# Predicting a new device's lifetime when the Weibull slope is known

### Beside the result: what the letters mean

$$S(t)=\left[\frac{c+U}{c+U+t^{b}}\right]^{a+r}$$

This is the probability that one further device from a lot survives to time $t$, given the lot's test data and a prior. The premises are these.

- Lifetimes in the lot follow a Weibull law with known slope $b>0$ and unknown scale $\eta$. With $q=\eta^{-b}$ the survival probability at given $q$ is $e^{-qt^b}$.
- Given $q$, the devices fail independently, and the further device sees the same stress and has the same area as the tested ones.
- Unfailed devices are withdrawn at times fixed in advance.
- The prior for $q$ is a gamma distribution with shape $a>0$ and **rate** $c>0$, so its density is proportional to $q^{a-1}e^{-cq}$.

The test yields $r$ failures, and $U=\sum_i t_i^b$ runs over all devices, failed or not.

Every time is divided by a reference time $t_0$ before it is raised to the power $b$. Then $t$, $\eta$, $q$, $c$ and $U$ are pure numbers. The reference is $t_0=$ 1 h unless another is named.

### Beside "the likelihood is $q^re^{-qU}$": where the other factors went

A device that fails at $t_i$ contributes the density $bq\,t_i^{b-1}e^{-qt_i^b}$. A device withdrawn unfailed at $t_i$ contributes the probability $e^{-qt_i^b}$. The product is

$$L(q)=\Big(\prod_{\text{failed}}b\,t_i^{b-1}\Big)\,q^{r}e^{-qU}.$$

The bracket contains no $q$, so it cancels when the posterior is normalised. This step uses the known slope: with $b$ unknown, both the bracket and $U$ would vary with the unknown.

The survivors add to $U$ but not to $r$. They carry information through the exponent.

### Beside "take a gamma prior": how the previous generation supplies $a$ and $c$

Suppose the previous process generation gave $r_0$ failures and the sum $U_0$, with the same slope. Its likelihood is proportional to $q^{r_0}e^{-qU_0}$. To let old data count for less than new data, raise this likelihood to a power $w$ with $0<w\le1$, and multiply by the starting density $1/q$:

$$p(q)\propto \frac1q\left(q^{r_0}e^{-qU_0}\right)^{w}=q^{wr_0-1}e^{-wU_0q}.$$

Comparison with $q^{a-1}e^{-cq}$ gives

$$a=wr_0,\qquad c=wU_0 .$$

Hence $a$ is a discounted number of failures and $c$ a discounted sum of $t^b$. The prior can be normalised when $r_0>0$.

**The model lot.** A new lot of SiON gate dielectrics is stressed, each device until it breaks down or is withdrawn. All readings are made up for this model. The slope is assumed to be $b=$ 1.5, and the weight of the old data is assumed to be $w=$ 0.5.

- Previous generation: $r_0=$ 12 and $U_0=$ 1200, hence $a=$ 6 and $c=$ 600.
- New lot: one failure at 7 h, and 5 devices withdrawn unfailed at 12 h. Hence $r=$ 1 and $U=$ 226.

Two quantities are wanted: the probability that a further device survives 4 h, and the time $t_F$ by which it has failed with probability $F=$ 0.01.

### Wrong attempt: the answer reached here is false

> **Wrong.** The prior is $\mathrm{Gamma}(a,c)$ with $a=wr_0$ and $c=wU_0$. Its density is written as
>
> $$p_{\rm w}(q)=\frac{q^{a-1}e^{-q/c}}{\Gamma(a)\,c^{a}} .$$
>
> Multiplication by $q^re^{-qU}$ gives a posterior proportional to $q^{a+r-1}e^{-(U+1/c)q}$. Averaging $e^{-qt^b}$ over it gives
>
> $$S_{\rm w}(t)=\left[\frac{U+1/c}{U+1/c+t^b}\right]^{a+r}.$$
>
> For the model lot this yields a survival probability of 0.784 at 4 h and $t_F=$ 0.473 h.

### Beside the wrong answer: the symptom

Express the same readings in weeks. The reference time becomes $\lambda t_0$ with $\lambda=$ 168. Each time is divided by $\lambda$, so the sums of $t^b$ change by the same factor:

$$U'=\lambda^{-b}U,\qquad c'=wU_0'=\lambda^{-b}c,\qquad t'^{\,b}=\lambda^{-b}t^b .$$

A survival probability at a given physical time can't depend on the unit of the clock. The wrong formula contains

$$U'+\frac1{c'}=\lambda^{-b}U+\lambda^{b}\,\frac1c ,$$

whose two terms scale in opposite ways, so no common factor cancels against $t'^{\,b}$. In weeks the wrong formula gives a survival probability of 0.993 at the same 4 h, and $t_F=$ 5.15 h in place of 0.473 h. Nothing but the unit has changed.

A second symptom needs no change of unit. Hold $r_0$ fixed and let the old devices last longer. Then $c$ grows, $1/c$ falls and $S_{\rm w}(t)$ falls for every $t>0$. A better previous generation would make the new lot look worse.

### Beside the faulty line: two conventions, one pair of letters

The faulty line is the first displayed one of the wrong attempt. It is a correctly normalised gamma density, but one in which $c$ is a **scale**. The number put into it, $c=wU_0$, is a **rate**, because the old likelihood contains $e^{-wU_0q}$. Every later step of the attempt follows correctly from this line.

The prior mean shows the clash. It is shape divided by rate, or shape times scale:

| Reading of $c$ | Prior mean of $q$ | Its value | $\eta$ at that value of $q$ |
|---|---|---|---|
| rate (right) | $a/c$ | 0.0100 | 21.5 h |
| scale (wrong) | $ac$ | 3600 | 0.00426 h |

The first row returns $\eta=(U_0/r_0)^{1/b}$, which is the maximum-likelihood scale of the old data: setting the derivative of $r_0\ln q-qU_0$ to zero gives $q=r_0/U_0$, and the weight $w$ cancels in $a/c$. The second row doesn't return it.

### Beside "the posterior is $\mathrm{Gamma}(a+r,\,c+U)$": the mended derivation

Start from the density with rate $c$,

$$p(q)=\frac{c^{a}}{\Gamma(a)}\,q^{a-1}e^{-cq}.$$

Multiply by $q^re^{-qU}$ and abbreviate $A=a+r$ and $C=c+U$. The posterior is proportional to $q^{A-1}e^{-Cq}$. The substitution $u=Cq$ gives its normalising integral,

$$\int_0^\infty q^{A-1}e^{-Cq}\,dq=\frac{1}{C^{A}}\int_0^\infty u^{A-1}e^{-u}\,du=\frac{\Gamma(A)}{C^{A}},$$

so that

$$p(q\mid\text{data})=\frac{C^{A}}{\Gamma(A)}\,q^{A-1}e^{-Cq}.$$

Failures add to the shape, and sums of $t^b$ add to the rate. The two terms of $C$ are of the same kind, and both carry the factor $\lambda^{-b}$ when the unit of time changes.

Given $q$, the further device is independent of the tested ones. Its survival probability is therefore the posterior average of $e^{-qt^b}$:

$$S(t)=\frac{C^{A}}{\Gamma(A)}\int_0^\infty q^{A-1}e^{-(C+t^b)q}\,dq .$$

This is the same integral with $C+t^b$ in place of $C$, hence

$$S(t)=\left[\frac{C}{C+t^b}\right]^{A}=\left[\frac{c+U}{c+U+t^{b}}\right]^{a+r}.$$

**If a routine demands a scale.** Hand it $s=1/c$, not $c$. Then $C=1/s+U$, the posterior scale is $1/C=s/(1+sU)$, and the prediction reads

$$S(t)=\left[1+\frac{s\,t^b}{1+sU}\right]^{-(a+r)} .$$

This is the same function of $t$. Scales don't add under updating; their reciprocals do.

### Beside the quantile: the size of the error

Setting $S(t_F)=1-F$ and solving for the time gives

$$t_F=\Big\{C\big[(1-F)^{-1/A}-1\big]\Big\}^{1/b}.$$

The wrong formula has the same $A$ and differs in $C$. The ratio of wrong to right lifetime is therefore the same for every failure fraction:

$$\frac{t_{F,\rm w}}{t_F}=\left[\frac{U+1/c}{U+c}\right]^{1/b}.$$

For the model lot:

| Quantity | Right, hours | Right, weeks | Wrong, hours | Wrong, weeks |
|---|---|---|---|---|
| Prior's term in the sum | 600 | 0.276 | 0.00167 | 3.63 |
| New data's term $U$ | 226 | 0.104 | 226 | 0.104 |
| Survival at 4 h | 0.935 | 0.935 | 0.784 | 0.993 |
| $t_F$ in h | 1.12 | 1.12 | 0.473 | 5.15 |

In hours the slip multiplies the projected lifetime by 0.422, and the failure probability at 4 h by 3.31. In weeks it multiplies the lifetime by 4.59. The same slip thus makes the lot look worse than it should in one unit and better in the other.

The reason for the pessimism in hours can be read off the table. The term $1/c$ is less than a thousandth of $U$, so the old sum $c$ has all but vanished from the formula. The old failures $a$ remain in the exponent. The new lot is charged with the old failures and denied the device time in which they occurred.

The direction of the error depends on $c$ alone: the wrong lifetime is too short for $c>1$ and too long for $c<1$. At $c=1$ the slip leaves no trace. Since $c'=\lambda^{-b}c$, that happens with the reference time $c^{1/b}t_0$, here 71.1 h. A check of a routine with $c=1$ therefore can't reveal which convention it uses.

The wrong lifetime is nearly level at short reference times, then climbs and crosses the right one at $c'=1$, while the right one is the same for every reference time. Both curves show $t_F$ at $F=$ 0.01 against the reference time $\lambda t_0$, with the physical readings of the model lot, $b=$ 1.5 and $w=$ 0.5 held fixed.

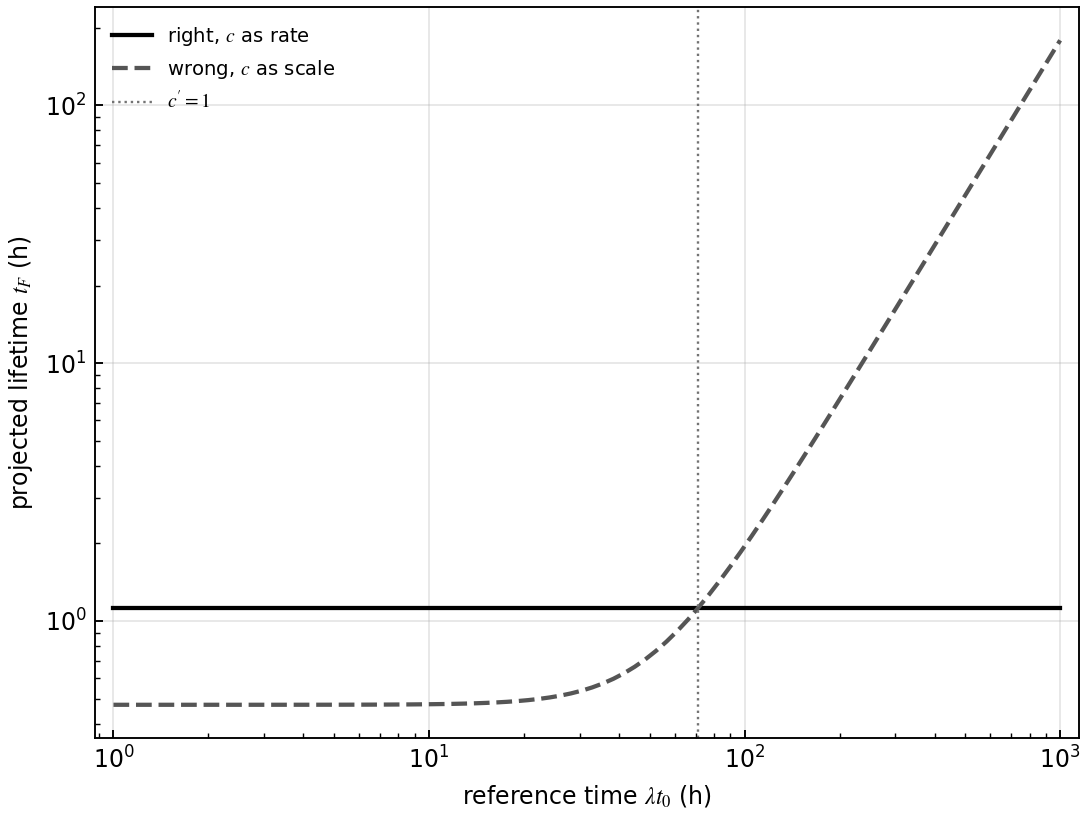

For early failures the error in probability takes a simple form. Expansion of $1-S(t)$ in $t^b$ begins with $A\,t^b/C$. As $t\to0$, the ratio of wrong to right failure probability tends to $(U+c)/(U+1/c)$, which is 3.65 in hours.

### Beside "insert the posterior mean": why that gives another curve

The posterior mean of $q$ is $A/C$. Inserting it into the Weibull law gives $e^{-At^b/C}$, which is not $S(t)$. The function $e^{-qt^b}$ is convex in $q$, so Jensen's inequality gives

$$S(t)\ge e^{-At^b/C},$$

strictly for $t>0$, because the posterior has a positive variance. At 12 h the two sides are 0.7092 and 0.7032.

The two curves merge when $A$ and $C$ grow with $A/C=m$ fixed:

$$\left(1+\frac{m\,t^b}{A}\right)^{-A}\to e^{-mt^b}\qquad(A\to\infty).$$

### Beside "for $n$ devices take the $n$th power": why that fails

Further devices are independent given $q$, but $q$ is unknown and common to them. The average must be taken after the product:

$$S_n(t)=\int_0^\infty e^{-nqt^b}\,p(q\mid\text{data})\,dq=\left[\frac{C}{C+nt^b}\right]^{A}.$$

Bernoulli's inequality, $(1+x)^n\ge1+nx$ for $x\ge0$ and whole $n\ge1$, with $x=t^b/C$, shows that $S_n\ge S^n$. For 20 devices at 4 h the model gives $S_n=$ 0.290, while the $n$th power gives 0.260. One device's survival is evidence of a small $q$, and so it raises the prospects of the others.

### Beside the predictive hazard: a falling rate without a falling cause

The hazard of the predictive law is

$$-\frac{S'(t)}{S(t)}=b\,t^{b-1}\,\frac{A}{C+t^b}.$$

The last factor is the posterior mean of $q$ after the further device has itself survived to $t$, since that survival adds $t^b$ to the rate. The logarithmic derivative of the hazard has the sign of $(b-1)C-t^b$. For $b>1$ the hazard therefore rises until

$$t=\left[(b-1)C\right]^{1/b}$$

and falls afterwards; in the model the turn comes at 55.5 h. At any fixed $q$ the hazard $bq\,t^{b-1}$ keeps rising. The fall expresses what survival teaches about $q$, not a device that heals.

### Beside "quote the mean lifetime": when there is one

At given $q$ the mean lifetime is $q^{-1/b}\,\Gamma(1+1/b)$. Its posterior average is

$$\langle t\rangle=C^{1/b}\,\Gamma\!\left(1+\frac1b\right)\frac{\Gamma(A-1/b)}{\Gamma(A)},$$

provided that $bA>1$. For $bA\le1$ the integral of $S(t)$ diverges, because $S(t)$ falls as $t^{-bA}$ at late times. The quantile $t_F$ stays finite for every $F<1$, so it can be quoted even with few failures behind it. The model lot has $bA=$ 10.5 and a mean of 23.6 h.